Quadratic departure from coherent imaging at small σ

STATEMENT

A periodic mask is imaged with a uniform, centred disc source of partial coherence factor σ. Suppose that no diffraction order of the mask touches or crosses the pupil edge while the source point moves over the disc. Then the intensity at each image point x is

I(x) = I₀(x) + (σ²/8) L(x) + O(σ⁴).   (1)

Here I₀(x) is the coherent image, formed by the axial source point alone. With J(x; s) the image formed by the single source point s,

L(x) = (∂²/∂s₁² + ∂²/∂s₂²) J(x; s), taken at s = 0.   (2)

The remainder in (1) is at most Kσ⁴/72 in magnitude, with K the bound on fourth derivatives defined in step 3.

PREMISES AND CONVENTIONS

Coordinates. Pupil and source positions are two-component vectors in units of NA/λ, where λ is the vacuum wavelength and NA the image-side numerical aperture. The pupil is the disc |ρ| < 1 and the source is the disc |s| ≤ σ. The position x is measured in the image plane, and mask dimensions are quoted at image scale.

(a) Source. Its points are mutually incoherent and equally bright, and the total source power is normalised to one. The image is therefore the average of J over the disc:

I(x) = ⟨J(x; s)⟩, with ⟨f⟩ = (1/πσ²) ∫ f(s) d²s over |s| ≤ σ.   (3)

(b) Mask. It is periodic and thin: its diffraction orders have positions g_m and complex amplitudes a_m, and tilting the illumination displaces the orders without changing a_m. Source point s sends order m to the pupil position g_m + s.

(c) Imaging. The field is scalar. The pupil function P(ρ) vanishes for |ρ| > 1 and has four continuous derivatives for |ρ| < 1. It contains aberrations, defocus and any smooth variation of transmission.

(d) No crossing. There is a radius σ₀ > 0 such that each order with a_m ≠ 0 satisfies either |g_m| + σ₀ < 1 or |g_m| − σ₀ > 1. The result holds for 0 < σ ≤ σ₀.

PROOF

Step 1. The image from one source point is smooth in s.

The field from source point s is the sum of the transmitted plane waves:

E(x; s) = Σ_m a_m P(g_m + s) exp[2πi (NA/λ)(g_m + s)·x].

The factor exp[2πi (NA/λ) s·x] is common to all terms and has modulus one, so it drops out of the intensity. What remains is

J(x; s) = |F(x; s)|², F(x; s) = Σ_m a_m P(g_m + s) exp[2πi (NA/λ) g_m·x].   (4)

By the triangle inequality, |g_m| − |s| ≤ |g_m + s| ≤ |g_m| + |s|. Under premise (d), an order of the first kind therefore stays inside the pupil for every |s| ≤ σ₀, and an order of the second kind stays outside. The set of contributing orders does not depend on s. It is finite, because the orders of a periodic mask lie on a lattice, or at equal intervals on a line, and a bounded pupil contains finitely many such points.

Each contributing term samples P on the closed disc of radius σ₀ about g_m, which lies wholly inside |ρ| < 1. By premise (c), P has four continuous derivatives there. Hence J, a finite sum of products of such terms, has four continuous derivatives in s on |s| ≤ σ₀.

Step 2. Averages over the disc.

Write s = r(cos θ, sin θ), with d²s = r dr dθ. The disc is unchanged by s → −s, so every monomial of odd total degree averages to zero. The average of s₁s₂ vanishes because the disc is also unchanged by s₁ → −s₁. For the squares,

⟨s₁²⟩ = (1/πσ²) ∫₀^σ r³ dr ∫₀^{2π} cos²θ dθ = (1/πσ²)(σ⁴/4)π = σ²/4,

and ⟨s₂²⟩ has the same value by rotation. For the fourth power of the radius,

⟨r⁴⟩ = (2/σ²) ∫₀^σ r⁵ dr = σ⁴/3.

Step 3. Taylor expansion and average.

Fix x and a unit vector e, and let h(r) = J(x; re). Taylor's theorem with the Lagrange remainder gives, for some r* between 0 and r,

h(r) = h(0) + r h′(0) + r² h″(0)/2 + r³ h‴(0)/6 + r⁴ h⁗(r*)/24.

Let K be the least upper bound of |(e·∇)⁴ J(x; s)| over all x, all unit vectors e and all |s| ≤ σ₀, where ∇ acts on s. K is finite: x enters (4) through factors of modulus one, and the finitely many pupil factors have bounded derivatives up to fourth order. The last term is therefore at most Kr⁴/24 in magnitude.

Now average over the disc. The linear and cubic terms vanish by step 2. The quadratic term is

½ ⟨s₁²⟩ ∂²J/∂s₁² + ⟨s₁s₂⟩ ∂²J/∂s₁∂s₂ + ½ ⟨s₂²⟩ ∂²J/∂s₂² = (σ²/8) L(x),

with all derivatives at s = 0. The remainder is bounded by K⟨r⁴⟩/24 = Kσ⁴/72. Since J(x; 0) = I₀(x), this proves (1). ∎

FORMS OF L FOR CALCULATION

Form A: from the field. Applying the product rule to J = F F* gives

L = 2 Re(F* ∇²F) + 2 (|∂F/∂s₁|² + |∂F/∂s₂|²), at s = 0.   (5)

The derivatives of F follow from (4) on replacing P(g_m + s) by its derivatives. L is thus obtained from sums over single orders.

Form B: for a pupil that changes phase alone. Let P = exp(iΦ) inside the pupil. The product of orders m and n in J contains exp(iψ), where ψ(s) = Φ(g_m + s) − Φ(g_n + s). Differentiating twice,

∇²exp(iψ) = (i∇²ψ − |∇ψ|²) exp(iψ).   (6)

If Φ is constant, or linear in ρ, then ψ does not depend on s for any pair of orders. In that case J(x; s) = I₀(x) for every |s| ≤ σ₀, and I = I₀ for every σ ≤ σ₀. Under the premises, a departure from the coherent image thus requires a pupil function that varies by more than a constant or linear phase.

TWO SYMMETRIC ORDERS OF AN ALTERNATING PHASE-SHIFTING MASK

Diffraction amplitudes. Take lines parallel to the second axis, and from here on let x denote position along the first axis. Within one period p, the mask has an opening of width w centred at x = 0 with transmission +1, and an equal opening centred at x = p/2 with transmission −1. The rest is opaque. The amplitudes are the Fourier coefficients

a_m = (1/p) ∫ t(x) exp(−2πimx/p) dx = [1 − (−1)^m] sin(πmw/p)/(πm), for m ≠ 0.

The two openings cancel in a₀, and all even orders vanish. The first orders have the common amplitude

a = a₁ = a₋₁ = (2/π) sin(πw/p).   (7)

They lie at ±g on the first pupil axis, with g = λ/(p NA). Suppose g + σ < 1 and 3g − σ > 1. Then both first orders stay inside the pupil. Every other order that can be present has |m| ≥ 3 and stays outside, so premise (d) holds with σ₀ = σ.

Image from one source point. Let P = exp(iΦ), with Φ depending on |ρ| alone. Writing g for the vector (g, 0) inside Φ, equation (4) gives

J(x; s) = 2a² {1 + cos[4πx/p + Δ(s)]}, Δ(s) = Φ(g + s) − Φ(−g + s).   (8)

Each source point forms a complete fringe pattern, displaced by −pΔ(s)/(4π).

Average over the source. Since Φ is radial, Δ(−s) = −Δ(s), so ⟨sin Δ⟩ = 0. Expanding the cosine in (8) then gives

I(x) = 2a² [1 + V cos(4πx/p)], V = ⟨cos Δ⟩.   (9)

For V ≥ 0, V is the image contrast (I_max − I_min)/(I_max + I_min).

Value of L. At s = 0, Δ = 0. At both orders the gradient of Φ is Φ′(g) times the outward unit vector, so ∇Δ = (2Φ′(g), 0). The Laplacians of Φ at g and −g are equal, so ∇²Δ = 0. Equation (6) therefore yields

L(x) = −8a² Φ′(g)² cos(4πx/p).   (10)

Inserting (10) in (1) and comparing with (9),

V = 1 − σ²Φ′(g)²/2 + O(σ⁴).   (11)

Defocus. Let the image plane be displaced by z along the propagation direction, in a medium of refractive index 1, with time factor exp(−iωt). A plane wave at pupil radius ρ has transverse direction cosine NA ρ and acquires the phase

Φ(ρ) = (2πz/λ) √(1 − NA²ρ²).

Differentiating and setting NA g = λ/p,

Φ′(g) = −(2πz NA/p) / √(1 − λ²/p²).   (12)

Substitution in (11) gives the contrast loss to second order in σ:

1 − V ≈ 2π²σ²z²NA² / (p² − λ²).   (13)

To this order the loss is proportional to the square of σ and to the square of the defocus.

The order of the remainder. Replace the phase by the quadratic form Φ = −βρ². Then Δ = −4βg s₁ exactly. With u = 4|β|gσ, ⟨s₁²⟩ = σ²/4 and ⟨s₁⁴⟩ = (σ⁴/3)(3/8) = σ⁴/8, the cosine series gives

V = 1 − u²/8 + u⁴/192 + O(u⁶).

The first two terms are those of (11), because Φ′(g)² = 4β²g². The coefficient of u⁴ is not zero, so the order σ⁴ in (1) cannot be replaced by a higher one in general.

The expansion of V in powers of u for the quadratic phase Φ = −βρ² is plotted against the full disc average ⟨cos Δ⟩, which depends on β, g and σ only through u. All three curves merge at small u. As u grows, the second-order curve falls below the full average, while the u⁴ term removes most of the difference and leaves a slight excess.

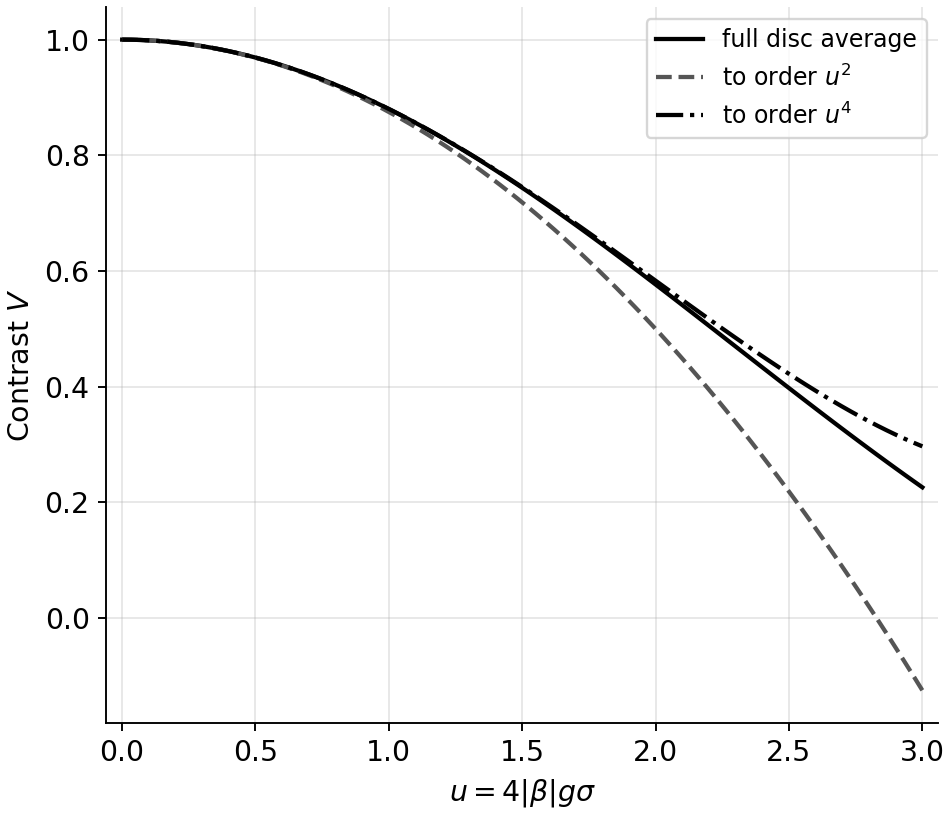

NUMERICAL ILLUSTRATION

Consider a model alternating phase-shifting mask with NA = 0.85, σ = 0.15 and defocus z = 100 nm. The ArF source is represented by an assumed vacuum wavelength λ = 193 nm. The mask has an assumed full phase period p = 320 nm and an assumed opening width w = 80 nm. The image-side medium has an assumed refractive index of 1, and the defocus phase is the one used for (12).

Check of the premises. The first orders lie at g = 0.710. Then g + σ = 0.860, which is below 1, and 3g − σ = 1.98, which is above 1. No order crosses the pupil edge.

Evaluation. Equation (7) gives a = 0.450, and equation (12) gives Φ′(g) = −2.09 rad per unit of normalised pupil radius. From (13), the contrast loss is 0.0493, so the contrast to second order is V = 0.9507.

Intensities are relative to a clear mask area, for which the intensity is 1:

Position | Coherent I₀ | (σ²/8)L | Sum
Opening centre, x = 0 | 0.8106 | −0.0200 | 0.7906
Line centre, x = p/4 | 0 | 0.0200 | 0.0200

At the line centre the coherent image is dark, and the quadratic term supplies the whole intensity to this order.

Comparison with the full source average. Numerical integration of ⟨cos Δ⟩ over the disc, without expansion in σ, gives V = 0.9504. It differs from the second-order value by 3.9 × 10⁻⁴ in magnitude. The corresponding line-centre intensity is 0.0201, against 0.0200 from the quadratic term.